# Appendix: Amplitudon and phason branches of an incommensurate molecular crystal

## A.1 Statement of the problem

**The crystal.** A model crystal consists of a large number $N$ of identical molecules, one per cell of volume $v$, with their centres fixed at the lattice points $\mathbf R_n$. Reciprocal-lattice vectors are written $\mathbf G$. Each molecule is made of two rigid rings and has one degree of freedom, the angle $\theta_n$, in radians, by which the rings are twisted against each other. Below a temperature $T_i$ the twist freezes into a wave with an incommensurate wave vector $\mathbf q$, meaning that no nonzero integer multiple of $\mathbf q$ is a reciprocal-lattice vector. The twist is described by a complex envelope $\eta(\mathbf r,t)$:

$$\theta_n=\frac{1}{\sqrt2}\left[\eta(\mathbf R_n,t)\,e^{i\mathbf q\cdot\mathbf R_n}+\eta^*(\mathbf R_n,t)\,e^{-i\mathbf q\cdot\mathbf R_n}\right].\tag{1}$$

The envelope varies slowly. Its wave vectors $\mathbf k$, including all those specified below, are taken to be so small that the regions $\mathbf G+\mathbf k$, $\mathbf G+\mathbf q+\mathbf k$ and $\mathbf G-\mathbf q+\mathbf k$ do not overlap. With the normalisation (1), the average of $\theta_n^2$ over the crystal then equals that of $|\eta|^2$.

The free energy is $v^{-1}\int F\,d^3r$, where the free energy per molecule is

$$F=\frac a2|\eta|^2+\frac b4|\eta|^4+\frac\kappa2|\nabla\eta|^2,\qquad a=a'(T-T_i).\tag{2}$$

Multiplying $\eta$ by a constant phase factor slides the wave through the lattice and leaves $F$ unchanged, so the model contains no pinning. The kinetic energy per molecule is $\tfrac12\mu|\dot\eta|^2$, where the "mass" $\mu$ is the moment of inertia of the twist. Damping is a frictional force $-\mu\gamma\dot\eta$. The coefficients $a'$, $b$, $\kappa$, $\mu$ and $\gamma$ are positive and independent of temperature, frequency and wave vector. The equilibrium state is taken to be the minimum of $F$, and the motion is linearised about it.

**The neutrons.** A neutron is scattered from wave vector $\mathbf K_i$ and energy $E_i$ to $\mathbf K_f$ and $E_f$. The transfers are $\mathbf Q=\mathbf K_i-\mathbf K_f$ and $\hbar\omega=E_i-E_f$, so that $\omega>0$ when the neutron loses energy. The scattering is coherent and is treated in the first Born approximation. The scattering length of molecule $n$ is taken to be linear in its twist, $f_0(\mathbf Q)+f_1(\mathbf Q)\,\theta_n$, with $f_1\neq0$ at the points studied.

**Data.** The following values are assumed parameters of the model, and every numerical result below belongs to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Transition temperature | $T_i$ | 40 K |
| Temperature coefficient of $a$ | $a'$ | 0.2 meV/K |
| Quartic coefficient | $b$ | 100 meV |
| Gradient coefficient | $\kappa$ | 1000 meV Å² |
| Moment of inertia | $\mu$ | 50 amu Å² |
| Damping constant, as an energy | $\hbar\gamma$ | 0.1 meV |

The crystal is held at $T$ = 30 K. Energy scans are made at $\mathbf Q=\mathbf G+\mathbf q+\mathbf k$ for four distances from the satellite position: $k_1$ = 0.002 Å⁻¹, $k_2$ = 0.007 Å⁻¹, $k_3$ = 0.02 Å⁻¹ and $k_4$ = 0.05 Å⁻¹. The final neutron energy is fixed at $E_f$ = 5 meV, and the scan at $k_4$ has $|\mathbf Q|$ = 2 Å⁻¹. Energy transfers smaller in magnitude than $E_{\min}$ = 0.15 meV are taken to be masked by elastic background.

**Tasks.**

(a) Find the static modulation. Show that the soft modes at $\mathbf q+\mathbf k$ and $-\mathbf q+\mathbf k$ mix into an amplitude branch and a phase branch, and evaluate their undamped energies.

(b) Include the damping. Find the wave number below which the phason is overdamped, and its relaxation rate at small $k$.

(c) Derive the neutron scattering function near the satellite and the weights of the two branches.

(d) Find the line shape of the phason in each scan, and decide in which scans its maximum lies outside the masked range.

(e) For the scan at $k_4$, give the peak positions, the width of the phason line, the spectrometer setting at the phason peak, and the ratio of the scattering functions for neutron energy loss and gain.

## A.2 Solution

### (a) Static modulation and the two branches

Lagrange's equations for the real and imaginary parts of $\eta$, with the friction added, combine into one complex equation:

$$\mu(\ddot\eta+\gamma\dot\eta)=\kappa\nabla^2\eta-a\eta-b|\eta|^2\eta.\tag{3}$$

The gradient term in (2) is non-negative, so the minimum of the free energy is uniform. For $a>0$ it lies at $\eta=0$. Linearising (3) about this state and setting $\gamma=0$ gives

$$\mu\omega^2=a+\kappa k^2\qquad(T>T_i).\tag{4}$$

By (1), this is the common frequency of the twist waves with wave vectors $\mathbf q+\mathbf k$ and $-\mathbf q+\mathbf k$. These are the soft modes: their frequency at $k=0$ goes to zero as $T$ approaches $T_i$.

For $a<0$ the minimum lies at $|\eta|=\eta_0$, with

$$\eta_0^2=\frac{|a|}{b}.\tag{5}$$

Its phase is arbitrary, and we choose $\eta=\eta_0$ real. The static twist is then $\theta_n=\sqrt2\,\eta_0\cos(\mathbf q\cdot\mathbf R_n)$. With the data,

$$|a|=0.2\ \mathrm{meV\,K^{-1}}\times(40-30)\ \mathrm K=2\ \mathrm{meV},$$

so that $\eta_0$ = 0.141. The amplitude of the twist wave is $\sqrt2\,\eta_0$ = 0.200 rad, or 11.5°.

Now write $\eta=\eta_0+\delta$. To first order in $\delta$,

$$b|\eta|^2\eta=b\eta_0^3+b\eta_0^2\,(2\delta+\delta^*).$$

The constant terms in (3) cancel by (5). With $a=-|a|$ and $b\eta_0^2=|a|$, what remains is

$$\mu(\ddot\delta+\gamma\dot\delta)=\kappa\nabla^2\delta-|a|\,\delta-|a|\,\delta^*.\tag{6}$$

Expand $\delta=\sum_{\mathbf k}\delta_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ and define $X_+=\delta_{\mathbf k}$ and $X_-=\delta_{-\mathbf k}^*$. By (1), the change of the twist is

$$\delta\theta_n=\frac1{\sqrt2}\sum_{\mathbf k}\left[X_+e^{i(\mathbf q+\mathbf k)\cdot\mathbf R_n}+X_-e^{i(-\mathbf q+\mathbf k)\cdot\mathbf R_n}\right],$$

so $X_+$ and $X_-$ are the amplitudes of the two soft modes. Taking the component $e^{i\mathbf k\cdot\mathbf r}$ of (6) and of its complex conjugate gives

$$\mu\left(\frac{d^2}{dt^2}+\gamma\frac{d}{dt}\right)\begin{pmatrix}X_+\\X_-\end{pmatrix}=-\begin{pmatrix}|a|+\kappa k^2&|a|\\|a|&|a|+\kappa k^2\end{pmatrix}\begin{pmatrix}X_+\\X_-\end{pmatrix}.\tag{7}$$

The off-diagonal element $|a|=b\eta_0^2$ comes from the square of the static wave, which supplies the difference $2\mathbf q$ between the two wave vectors. Because the diagonal elements are equal, the eigenvectors are $(1,1)$ and $(1,-1)$ at every $k$. The normal coordinates are therefore

$$u_{A,\mathbf k}=\frac{X_++X_-}{2},\qquad u_{\varphi,\mathbf k}=\frac{X_+-X_-}{2i},$$

and the eigenvalues give the undamped frequencies:

$$\boxed{\ \mu\omega_A^2=2|a|+\kappa k^2,\qquad\mu\omega_\varphi^2=\kappa k^2.\ }\tag{8}$$

The normal coordinates are the Fourier components of the real fields $u_A=\mathrm{Re}\,\delta$ and $u_\varphi=\mathrm{Im}\,\delta$. To first order in these fields, (1) reads

$$\theta_n=\sqrt2\,(\eta_0+u_A)\cos\!\left(\mathbf q\cdot\mathbf R_n+\frac{u_\varphi}{\eta_0}\right).$$

Thus $u_A$ modulates the amplitude of the wave and is the *amplitudon*, while $u_\varphi$ modulates its phase and is the *phason*. A uniform $u_\varphi$ slides the wave at no cost in free energy, and accordingly the phason has no gap: $\omega_\varphi=ck$, with the temperature-independent velocity $c=\sqrt{\kappa/\mu}$. The amplitudon has the gap $\omega_A(0)=\sqrt{2|a|/\mu}$. By (4), this is $\sqrt2$ times the soft-mode frequency at $k=0$ at the same distance above $T_i$.

For the numbers it is convenient to use the energy $\varepsilon=\hbar^2/\mu$ = 0.0836 meV. Then

$$\hbar\omega_A(0)=\sqrt{2|a|\varepsilon}=\sqrt{2\times2\ \mathrm{meV}\times0.0836\ \mathrm{meV}}=0.578\ \mathrm{meV},$$

$$\hbar c=\sqrt{\kappa\varepsilon}=\sqrt{1000\ \mathrm{meV}\,\text{Å}^2\times0.0836\ \mathrm{meV}}=9.14\ \mathrm{meV}\,\text{Å}.$$

The phason velocity is $c$ = 1390 m/s. At the four wave numbers, (8) gives the following energies.

| Scan | $k$ (Å⁻¹) | $\hbar\omega_\varphi$ (meV) | $\hbar\omega_A$ (meV) |
|---|---|---|---|
| 1 | 0.002 | 0.0183 | 0.579 |
| 2 | 0.007 | 0.0640 | 0.582 |
| 3 | 0.02 | 0.183 | 0.607 |
| 4 | 0.05 | 0.457 | 0.737 |

### (b) Damping and the diffusive phason

The friction in (7) acts equally on $X_+$ and $X_-$, so it does not couple the normal coordinates. If a term $-h_ju_j$ is added to $F$, where $h_j$ is an external force and $j=A$ or $\varphi$, each Fourier component obeys

$$\mu\left(\ddot u_{j,\mathbf k}+\gamma\dot u_{j,\mathbf k}+\omega_j^2u_{j,\mathbf k}\right)=h_{j,\mathbf k}.\tag{9}$$

For $h_j=0$, a solution proportional to $e^{-\Gamma t}$ requires $\Gamma^2-\gamma\Gamma+\omega_j^2=0$, that is,

$$\Gamma_\pm=\frac\gamma2\pm\sqrt{\frac{\gamma^2}{4}-\omega_j^2}.\tag{10}$$

For $\omega_j>\gamma/2$ the mode is underdamped. It oscillates at the frequency

$$\Omega_j=\sqrt{\omega_j^2-\gamma^2/4},$$

and its amplitude decays in the time $2/\gamma$. For $\omega_j<\gamma/2$ both rates are real and the mode is overdamped. Since $\omega_\varphi=ck$ goes to zero with $k$, any finite $\gamma$ makes the phason overdamped below the wave number

$$k_c=\frac{\gamma}{2c}=\frac{0.1\ \mathrm{meV}}{2\times9.14\ \mathrm{meV}\,\text{Å}},\tag{11}$$

which is $k_c$ = 0.00547 Å⁻¹. The phason is therefore overdamped in scan 1 and underdamped in scans 2, 3 and 4.

For $k<k_c$, the product of the two roots is $\Gamma_+\Gamma_-=c^2k^2$, and the larger root is $\Gamma_+=\tfrac12\gamma\,(1+\sqrt{1-k^2/k_c^2})$. The slow rate is then

$$\Gamma_-=\frac{2Dk^2}{1+\sqrt{1-k^2/k_c^2}},\qquad D=\frac{c^2}{\gamma}=\frac{\kappa}{\mu\gamma}.\tag{12}$$

As $k/k_c\to0$, the fast rate tends to $\gamma$ and the slow rate to

$$\boxed{\ \Gamma_-\simeq Dk^2=\frac{\kappa k^2}{\mu\gamma}.\ }\tag{13}$$

A rate $Dk^2$ for each Fourier component is equivalent to the diffusion equation $\dot u_\varphi=D\nabla^2u_\varphi$. A distortion of the phase with $k\ll k_c$ thus spreads diffusively at times long compared with $1/\gamma$.

With $\gamma$ = 0.152 ps⁻¹ and $c$ = 1.39 nm/ps, the diffusion constant is $D$ = 12.7 nm²/ps. In scan 1, (12) gives $\hbar\Gamma_-$ = 0.00346 meV, corresponding to a relaxation time of 190 ps. The limiting form (13) gives $\hbar Dk_1^2$ = 0.00334 meV, which the full rate exceeds by 3.6 %. In scan 4, the phason oscillates with the period $2\pi/\Omega_\varphi$ = 9.10 ps, and its amplitude decays in $2/\gamma$ = 13.2 ps.

The amplitudon at $k=0$ is overdamped when $2|a|/\mu<\gamma^2/4$, that is, for

$$0<T_i-T<\frac{\mu\gamma^2}{8a'}.$$

This interval is 0.0748 K wide. The given temperature lies below it, so the amplitudon is underdamped at every $k$.

### (c) The scattering function near a satellite

In the first Born approximation, the coherent cross-section is given by Van Hove's formula,

$$\frac{d^2\sigma}{d\Omega\,dE_f}=\frac N\hbar\frac{K_f}{K_i}\,S(\mathbf Q,\omega),\qquad S(\mathbf Q,\omega)=\frac1{2\pi N}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\left\langle\rho_{\mathbf Q}(t)\,\rho_{\mathbf Q}^\dagger(0)\right\rangle,$$

where $d\Omega$ is the element of solid angle, the brackets denote the thermal average, and

$$\rho_{\mathbf Q}=\sum_n(f_0+f_1\theta_n)\,e^{-i\mathbf Q\cdot\mathbf R_n}.$$

The lattice sum picks out those waves in $f_0+f_1\theta_n$ whose wave vector equals $\mathbf Q$ up to a reciprocal-lattice vector. The term $f_0$ gives the main reflections at $\mathbf G$. The static twist gives satellites at $\mathbf G\pm\mathbf q$ with amplitude $Nf_1\eta_0/\sqrt2$, so their intensity is proportional to $T_i-T$ by (5). At $\mathbf Q=\mathbf G+\mathbf q+\mathbf k$ with $\mathbf k\neq0$, the sum selects $X_+$:

$$\rho_{\mathbf Q}=\frac{Nf_1}{\sqrt2}\,X_+=\frac{Nf_1}{\sqrt2}\left(u_{A,\mathbf k}+i\,u_{\varphi,\mathbf k}\right).\tag{14}$$

The amplitudon and the phason thus appear around the satellite with structure factors of equal modulus. They are independent in the linearised theory, so their cross-correlation vanishes and their spectra add.

For a force proportional to $e^{-i\omega t}$, (9) gives the susceptibility

$$\chi_j(\omega)=\frac{u_{j,\mathbf k}}{h_{j,\mathbf k}}=\frac{1}{\mu\,(\omega_j^2-\omega^2-i\gamma\omega)}.$$

The energy of the whole crystal in the external force is $-N\sum_{\mathbf k}h_{j,\mathbf k}u_{j,\mathbf k}^\dagger$. For linear response in thermal equilibrium, the fluctuation–dissipation theorem then reads

$$\frac N{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\left\langle u_{j,\mathbf k}(t)\,u_{j,\mathbf k}^\dagger(0)\right\rangle=\frac\hbar\pi\,\frac{\mathrm{Im}\,\chi_j(\omega)}{1-e^{-\hbar\omega/k_BT}}.$$

Combining this with (14) gives

$$S(\mathbf Q,\omega)=\frac{|f_1|^2k_BT}{2\mu}\,B(\omega)\left[R_A(\omega)+R_\varphi(\omega)\right],\tag{15}$$

with

$$R_j(\omega)=\frac1\pi\,\frac{\gamma}{(\omega^2-\omega_j^2)^2+\gamma^2\omega^2},\qquad B(\omega)=\frac{\hbar\omega/k_BT}{1-e^{-\hbar\omega/k_BT}}.\tag{16}$$

The factor $B$ is fixed by the temperature and the energy transfer. We call $S/B$ the *reduced spectrum*; it is even in $\omega$. All weights, peak positions and widths below refer to it.

Since $R_j=\mu\,\mathrm{Im}\,\chi_j/(\pi\omega)$, and $\chi_j$ has no poles in the upper half-plane or on the real axis for $k\neq0$, the Kramers–Kronig relation gives

$$\int_{-\infty}^{\infty}R_j\,d\omega=\mu\chi_j(0)=\frac1{\omega_j^2}.$$

The weight of branch $j$, defined as its integral over $\omega$ in the reduced spectrum, is therefore independent of the damping:

$$W_j=\frac{|f_1|^2k_BT}{2\mu\omega_j^2},\qquad\frac{W_\varphi}{W_A}=1+\frac{k_0^2}{k^2},\qquad k_0=\sqrt{\frac{2|a|}{\kappa}}.\tag{17}$$

Here $k_0$ = 0.0632 Å⁻¹. The phason has the larger weight at every $k$. Its weight grows as $1/k^2$ towards the satellite, whereas that of the amplitudon tends to a finite limit.

In scan 4, $k_BT$ = 2.59 meV, $\mu\omega_\varphi^2$ = 2.50 meV and $\mu\omega_A^2$ = 6.50 meV. The weights are $W_\varphi$ = 0.517 $|f_1|^2$ and $W_A$ = 0.199 $|f_1|^2$, where $|f_1|^2$ has the dimension of an area.

### (d) Line shape of the phason

Completing the square in $\omega^2$ puts the denominator of (16) in the form

$$(\omega^2-\omega_j^2)^2+\gamma^2\omega^2=\left[\omega^2-\left(\omega_j^2-\frac{\gamma^2}{2}\right)\right]^2+\gamma^2\left(\omega_j^2-\frac{\gamma^2}{4}\right).\tag{18}$$

If $\omega_j^2>\gamma^2/2$, the function $R_j$ has two maxima, at $\omega=\pm\bar\omega_j$ with

$$\bar\omega_j=\sqrt{\omega_j^2-\gamma^2/2}.\tag{19}$$

Otherwise the denominator increases with $\omega^2$, and $R_j$ has a single maximum at $\omega=0$. The phason therefore shows side peaks for

$$k>k_p=\frac{\gamma}{\sqrt2\,c}=\sqrt2\,k_c,$$

with $k_p$ = 0.00773 Å⁻¹. In the interval $k_c<k<k_p$, which contains $k_2$, the phason oscillates in time although its spectrum has a single central maximum.

For $k<k_c$, the relations $\Gamma_++\Gamma_-=\gamma$ and $\Gamma_+\Gamma_-=\omega_\varphi^2$ factorise the denominator into $(\omega^2+\Gamma_-^2)(\omega^2+\Gamma_+^2)$. Partial fractions then give

$$R_\varphi=\frac1{\omega_\varphi^2}\,\frac{\Gamma_+L_-(\omega)-\Gamma_-L_+(\omega)}{\Gamma_+-\Gamma_-},\qquad L_\pm(\omega)=\frac1\pi\,\frac{\Gamma_\pm}{\omega^2+\Gamma_\pm^2}.\tag{20}$$

Each Lorentzian $L_\pm$ has unit area. In scan 1 the narrow one, $L_-$, has the coefficient $\Gamma_+/(\Gamma_+-\Gamma_-)$ = 1.037, and the broad one is subtracted with the coefficient 0.037. As $k/k_c\to0$ these coefficients tend to 1 and 0. The diffusive phason then appears as a quasielastic Lorentzian of half width $\hbar Dk^2$ in energy, carrying the whole weight $W_\varphi$.

| Scan | $k/k_c$ | Phason motion | Shape of $R_\varphi$ | $W_\varphi/W_A$ |
|---|---|---|---|---|
| 1 | 0.366 | overdamped | central peak | 1001 |
| 2 | 1.28 | underdamped | central peak | 82.6 |
| 3 | 3.66 | underdamped | peaks at ±0.169 meV | 11 |
| 4 | 9.14 | underdamped | peaks at ±0.452 meV | 2.60 |

By (19), the peak energy of the phason obeys

$$(\hbar\bar\omega_\varphi)^2=(\hbar c)^2k^2-\tfrac12(\hbar\gamma)^2.\tag{21}$$

Its square is linear in $k^2$, with a slope that determines $\kappa/\mu$ and an intercept that determines $\gamma$. The quotient $\bar\omega_\varphi/k$ is smaller than the velocity $c$ by the factor $\sqrt{1-k_p^2/k^2}$, which is 0.922 in scan 3 and 0.988 in scan 4.

The maximum lies outside the masked range when $\hbar\bar\omega_\varphi>E_{\min}$. By (21), this requires

$$k>k_{\min}=\frac{\sqrt{E_{\min}^2+\tfrac12(\hbar\gamma)^2}}{\hbar c}=\frac{0.166\ \mathrm{meV}}{9.14\ \mathrm{meV}\,\text{Å}},$$

that is, $k_{\min}$ = 0.0181 Å⁻¹, or 3.32 times $k_c$. Scans 3 and 4 meet this condition and show the maximum of an underdamped phason. In scans 1 and 2 the maximum is masked.

The undamped phason energy $\hbar ck$ is compared in the figure with the oscillation frequency, the position of the spectral maximum and the slower decay rate of the damped phason, all expressed as energies, for $\hbar c$ = 9.14 meV Å and $\hbar\gamma$ = 0.1 meV. The decay rate first grows as $Dk^2$ and reaches $\gamma/2$ at $k_c$ = 0.00547 Å⁻¹, where the oscillation sets in, but the maximum of $R_\varphi$ stays at zero energy up to $k_p$ = 0.00773 Å⁻¹. At larger $k$, both $\hbar\Omega_\varphi$ and $\hbar\bar\omega_\varphi$ approach the undamped line from below.

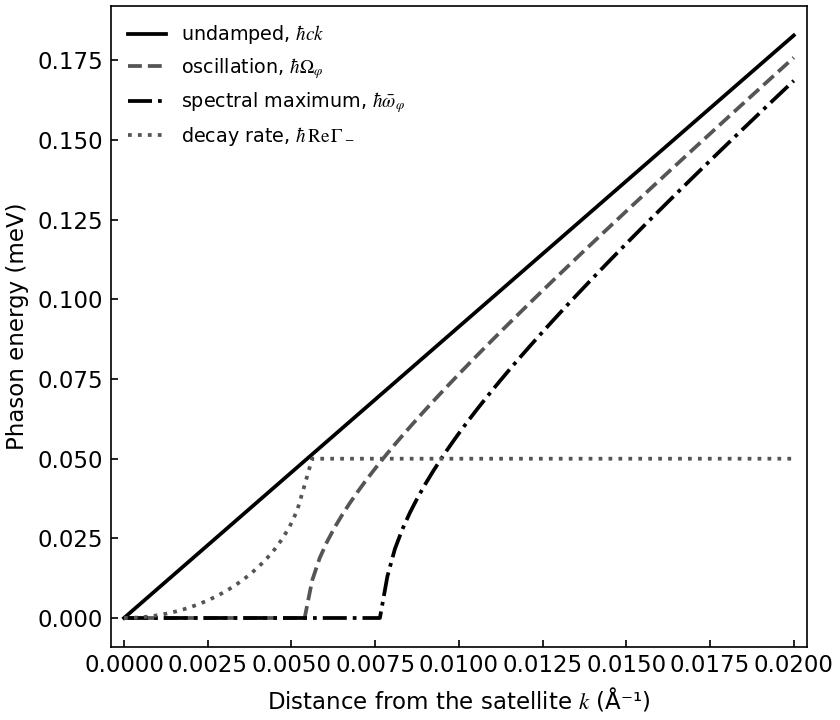

### (e) The scan at $k_4$

Equation (19) places the maxima of the two separate terms at $\hbar\bar\omega_\varphi$ = 0.4517 meV and $\hbar\bar\omega_A$ = 0.7338 meV. In the sum $R_A+R_\varphi$, each line stands on the sloping tail of the other. Solving $d(R_A+R_\varphi)/d\omega=0$ numerically gives maxima at 0.4518 meV and 0.7333 meV. The overlap moves the two maxima towards each other, each by less than 1 % of its energy.

By (18), the denominator of $R_j$ has the minimum value $\gamma^2\Omega_j^2$ and is twice as large at $\omega^2=\bar\omega_j^2\pm\gamma\Omega_j$. Provided that $\bar\omega_j^2>\gamma\Omega_j$, which holds for the phason in this scan, the full width at half maximum is

$$\Delta\omega_j=\sqrt{\bar\omega_j^2+\gamma\Omega_j}-\sqrt{\bar\omega_j^2-\gamma\Omega_j}.\tag{22}$$

This tends to $\gamma$ for $\omega_j\gg\gamma$. With $\hbar\Omega_\varphi$ = 0.454 meV, the phason line has the width $\hbar\Delta\omega_\varphi$ = 0.101 meV. The separation of the two lines, $\hbar(\bar\omega_A-\bar\omega_\varphi)$ = 0.282 meV, is more than twice this width.

To create a phason at the peak energy, the incident neutron needs

$$E_i=E_f+\hbar\bar\omega_\varphi=5\ \mathrm{meV}+0.452\ \mathrm{meV}=5.452\ \mathrm{meV}.$$

For a non-relativistic neutron of mass $m_n$, the wave number is $K=\sqrt{2m_nE}/\hbar$. This gives $K_i$ = 1.622 Å⁻¹ and $K_f$ = 1.553 Å⁻¹. Squaring $\mathbf Q=\mathbf K_i-\mathbf K_f$ gives the scattering angle $2\Theta$ between the two beams:

$$\cos2\Theta=\frac{K_i^2+K_f^2-Q^2}{2K_iK_f}=0.207.$$

The magnitude of this cosine is below 1, so the scattering triangle closes, at $2\Theta$ = 78.0°.

Finally, the reduced spectrum is even in $\omega$, so (15) and (16) give the ratio of the scattering functions for neutron energy loss and gain at the same $\mathbf Q$:

$$\frac{S(\mathbf Q,\omega)}{S(\mathbf Q,-\omega)}=\frac{B(\omega)}{B(-\omega)}=e^{\hbar\omega/k_BT}.$$

At the phason peak, $\hbar\bar\omega_\varphi/k_BT$ = 0.175, and the ratio is 1.19.